## Appendix. The $J=1$ chain of $T\otimes d$ and the absorption band of a model F⁺ centre in CaO

### Problem

Model the F⁺ centre in CaO by a nondegenerate ground orbital and an excited $T_{1u}$ triplet with real basis $\mathbf e_x,\mathbf e_y,\mathbf e_z$. The triplet couples linearly to one harmonic $e_g$ mode $(q_1,q_2)$ and one harmonic $t_{2g}$ mode $(q_3,q_4,q_5)$. Assume equal frequencies and equal couplings, so that the five dimensionless coordinates form a single $d$ mode. Omit spin–orbit coupling, take zero temperature, and let the transition dipole be independent of the coordinates. Measured from the lowest vibrational level of the ground orbital, the triplet Hamiltonian is

$$H=E_{\rm FC}+\hbar\omega K,\qquad K=\tfrac12\left(-\nabla^2+\rho^2\right)-\tfrac52+kQ,$$

$$Q=\frac12\begin{pmatrix}-q_1+\sqrt3\,q_2&\sqrt3\,q_5&\sqrt3\,q_4\\ \sqrt3\,q_5&-q_1-\sqrt3\,q_2&\sqrt3\,q_3\\ \sqrt3\,q_4&\sqrt3\,q_3&2q_1\end{pmatrix},\qquad \rho^2=\sum_{i=1}^5q_i^2 .$$

The assumed coupling constant is $k$ = 3, and the assumed vertical transition energy is $E_{\rm FC}$ = 3.7 eV. The mode wavenumber is assumed equal to the compiled TO value of CaO, $\tilde\nu$ = 311 cm⁻¹ (Rakesh Roshan 2021). All results belong to this model.

(a) Find the angular states reached by light, and count the basis states with up to $N$ = 18 quanta.

(b) Derive the matrix of $K$ in this basis.

(c) Find the centroid, width, skewness and kurtosis of the band.

(d) Find the energies and weights of its two lowest lines, and repeat the calculation with $N$ = 16.

### Solution

**(a) One angular state per seniority.** The matrix $U=Q/\rho$ has $\operatorname{Tr}U=0$ and $\operatorname{Tr}U^2=3/2$. The Cayley–Hamilton theorem gives

$$4U^3-3U=x\,\mathbb 1,\qquad x=4\det U\equiv\cos3\gamma,\qquad 0\le\gamma\le\pi/3. \tag{1}$$

The eigenvalues of $U$ are therefore $u=\cos\gamma$ and $\cos(\gamma\pm2\pi/3)$. Their least value is $-1$, so the lowest potential sheet has the depth of $\hbar\omega(\rho^2/2-k\rho)$, namely $E_{\rm JT}=k^2\hbar\omega/2$. With $\hbar\omega=hc\tilde\nu$ = 38.6 meV, this is $E_{\rm JT}$ = 174 meV.

The volume element of real symmetric matrices contains the product of the eigenvalue differences, here proportional to $\sin3\gamma$. Hence $x$ is uniformly distributed on $[-1,1]$ over the sphere $\rho=1$.

$K$ is invariant when a rotation $R$ acts on the electronic vector and $Q\to RQR^{\mathsf T}$. The conserved angular momentum $J$ combines the electronic angular momentum 1 with the vibrational one, $l$. Light polarised along $z$ prepares $\mathbf e_z$ times the vibrational vacuum, which has $J=1$. The band thus consists of $J=1$ levels.

A $J=1$ multiplet forms the three columns of a matrix $A(Q)$ obeying

$$A(RQR^{\mathsf T})=R\,A(Q)\,R^{\mathsf T}.$$

The trace, antisymmetric and traceless symmetric parts of $A$ have $l=0$, 1 and 2. A diagonal $Q$ is unchanged by rotations through $\pi$ about the axes, which forces $A$ to be diagonal too. So $A$ is symmetric for every $Q$, and $l=1$ does not occur.

By the representation theorem for isotropic tensor polynomials, a polynomial $A$ is a combination of $\mathbb 1$, $Q$ and $Q^2$ with coefficients polynomial in $\rho^2$ and $\det Q$. On the sphere this leaves the functions $x^sU^j$, with $s\ge0$ and $j=0,1,2$. Each degree $3s+j$ occurs once. The seniority $v$ is the degree of an SO(5) spherical harmonic, so each $v$ supplies one $J=1$ multiplet. By (1), its $z$ component is $c_v(U)\mathbf e_z$, where $c_v$ is a polynomial of degree $v$. It is orthogonal to all polynomials of lower degree in the spherical average

$$\langle A,B\rangle=\frac16\int_{-1}^{1}\operatorname{Tr}(AB)\,dx. \tag{2}$$

An oscillator state $|n,v\rangle$ with radial quantum number $n$ has $2n+v$ quanta. For one polarisation, the number of states with up to $N$ quanta is

$$D_N=\sum_{v=0}^{N}\left(\left\lfloor\frac{N-v}{2}\right\rfloor+1\right)=\left\lfloor\frac{(N+2)^2}{4}\right\rfloor .$$

For $N$ = 18 this gives **100 states**, against $3\binom{N+5}{5}$ = 100947 in the full product basis.

**(b) Matrix elements.** Let $P_m=P_m(x)$ be the Legendre polynomials, with $x=4u^3-3u$. The required polynomials are

$$c_{3m}=P_m,\qquad c_{3m+1}=\frac{2uP_m+P_{m+1}}{4u^2-1},\qquad c_{3m+2}=\frac{P_m+2uP_{m+1}}{4u^2-1}. \tag{3}$$

Both numerators vanish at $u=\pm\frac12$, where $x=\mp1$, so each $c_v$ is a polynomial of degree $v$. To prove orthogonality, sum over the three roots of (1). Lagrange interpolation gives $\sum u^j/(4u^2-1)=0,\,0,\,\frac34,\,0$ for $j=0,1,2,3$, and the traces follow:

| $v$ | $\operatorname{Tr}c_v$ | $\operatorname{Tr}Uc_v$ | $\operatorname{Tr}U^2c_v$ |
|---|---|---|---|
| $3m$ | $3P_m$ | $0$ | $\frac32P_m$ |
| $3m+1$ | $0$ | $\frac32P_m$ | $\frac34P_{m+1}$ |
| $3m+2$ | $0$ | $\frac32P_{m+1}$ | $\frac34P_m$ |

Since $P_m$ is orthogonal to $x^s$ for $s<m$, the product (2) of $c_v$ with $x^sU^j$ vanishes whenever $3s+j<v$. The matrix $c_{3m}(U)$ is a multiple of the identity, and the other two are traceless. Thus $l=0$ occurs once for $v=3m$, and $l=2$ occurs once for every other $v$.

Equation (3) and the Legendre recurrence $(2m+1)xP_m=(m+1)P_{m+1}+mP_{m-1}$ give

$$u\,c_{3m}=\frac{(m+1)\,c_{3m+1}+m\,c_{3m-1}}{2m+1},\qquad u\,c_v=\frac{c_{v+1}+c_{v-1}}{2}\quad(v\ne3m).$$

The angular states therefore form a chain in which $U$ links $v$ to $v\pm1$. Write the recurrence as $uc_v=\alpha_vc_{v+1}+\beta_vc_{v-1}$. Because $U$ is symmetric, $\alpha_v\|c_{v+1}\|^2=\beta_{v+1}\|c_v\|^2$. The element between normalised states $v$ and $v+1$ is then $b_v=\sqrt{\alpha_v\beta_{v+1}}$, and the three cases combine into

$$b_v^2=\frac{m+1}{2(v-m+1)},\qquad m=\lfloor v/3\rfloor .$$

The radial functions, normalised with the measure $\rho^4d\rho$, are

$$f_{nv}=\sqrt{\frac{2\,n!}{\Gamma(n+v+5/2)}}\;\rho^vL_n^{v+3/2}(\rho^2)\,e^{-\rho^2/2}.$$

The Laguerre identity $L_n^a=L_n^{a+1}-L_{n-1}^{a+1}$ yields

$$\rho f_{nv}=\sqrt{n+v+\tfrac52}\,f_{n,v+1}-\sqrt n\,f_{n-1,v+1}.$$

With $Q=\rho U$, the nonzero elements of $K$ are the following and their transposes:

$$\begin{aligned}\langle n,v|K|n,v\rangle&=2n+v,\\ \langle n,v+1|K|n,v\rangle&=k\,b_v\sqrt{n+v+\tfrac52},\\ \langle n-1,v+1|K|n,v\rangle&=-k\,b_v\sqrt n .\end{aligned} \tag{4}$$

**(c) Moments.** Let $K|i\rangle=\varepsilon_i|i\rangle$. By the golden rule, the normalised line-shape function is

$$G(E)=\sum_iw_i\,\delta(E-E_{\rm FC}-\hbar\omega\,\varepsilon_i),\qquad w_i=|\langle i|0,0\rangle|^2 .$$

Its moments about $E_{\rm FC}$, in units of $\hbar\omega$, are $\mu_p=\langle0,0|K^p|0,0\rangle$. With $t=\sqrt5\,k/2$, equation (4) gives

$$K|0,0\rangle=t|0,1\rangle,\qquad K|0,1\rangle=|0,1\rangle+t|0,0\rangle+k\sqrt{\tfrac78}\,|0,2\rangle-\frac{k}{\sqrt2}|1,0\rangle .$$

Taking scalar products,

$$\mu_1=0,\qquad \mu_2=\mu_3=\tfrac54k^2,\qquad \mu_4=\tfrac54k^2+\tfrac{105}{32}k^4 .$$

The centroid lies at $E_{\rm FC}$ = 3.7 eV, and the root-mean-square width is $\hbar\omega\sqrt{\mu_2}$ = **129 meV**. The skewness is $\mu_3/\mu_2^{3/2}$ = 0.298. The kurtosis is $\mu_4/\mu_2^2=21/10+4/(5k^2)$ = 2.19, below the Gaussian value 3.

**(d) Lowest lines.** Diagonalising (4) for $2n+v\le N$ gives:

| $N$ | $D_N$ | $\varepsilon_0$ | $w_0$ | $\varepsilon_1$ | $w_1$ |
|---|---|---|---|---|---|
| 16 | 81 | -5.4443 | 0.0381 | -4.3970 | 0.100 |
| 18 | 100 | -5.4443 | 0.0381 | -4.3975 | 0.0999 |

By the Rayleigh–Ritz principle, these eigenvalues are upper bounds to those of the untruncated problem. Enlarging the basis lowers the first line by 5.8 × 10⁻⁴ meV and the second by 0.022 meV.

In the larger basis the lowest line, which is the zero-phonon line, lies $-\hbar\omega\,\varepsilon_0$ = 210 meV below the centroid. Its energy is $E_{\rm FC}+\hbar\omega\,\varepsilon_0$ = **3.490 eV**, and it carries **3.81 %** of the area of $G$. The next line lies $\hbar\omega(\varepsilon_1-\varepsilon_0)$ = 40.4 meV above it and carries 9.99 %.

The band ends abruptly at the zero-phonon line, 3.490 eV, whereas a Gaussian with the same centroid and width has a tail below it. The points show the weights $w_i$ at the line energies $E_{\rm FC}+\hbar\omega\,\varepsilon_i$ for $k$ = 3 and $N$ = 18. The curve is the normalised Gaussian multiplied by $\hbar\omega$, so where several lines fall within one vibrational quantum it should be compared with the sum of their weights.

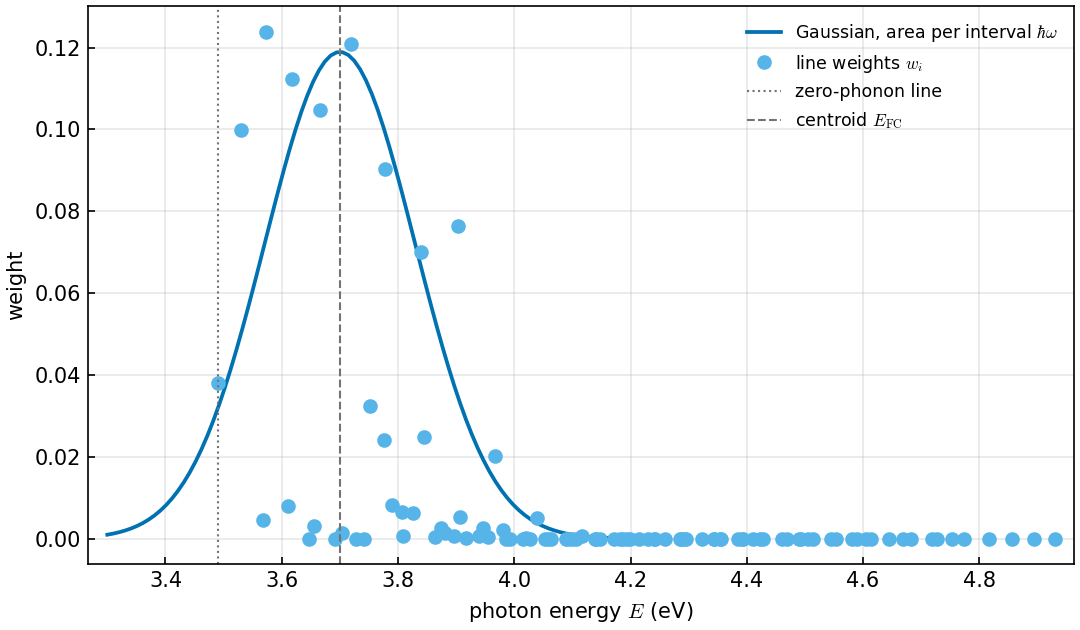

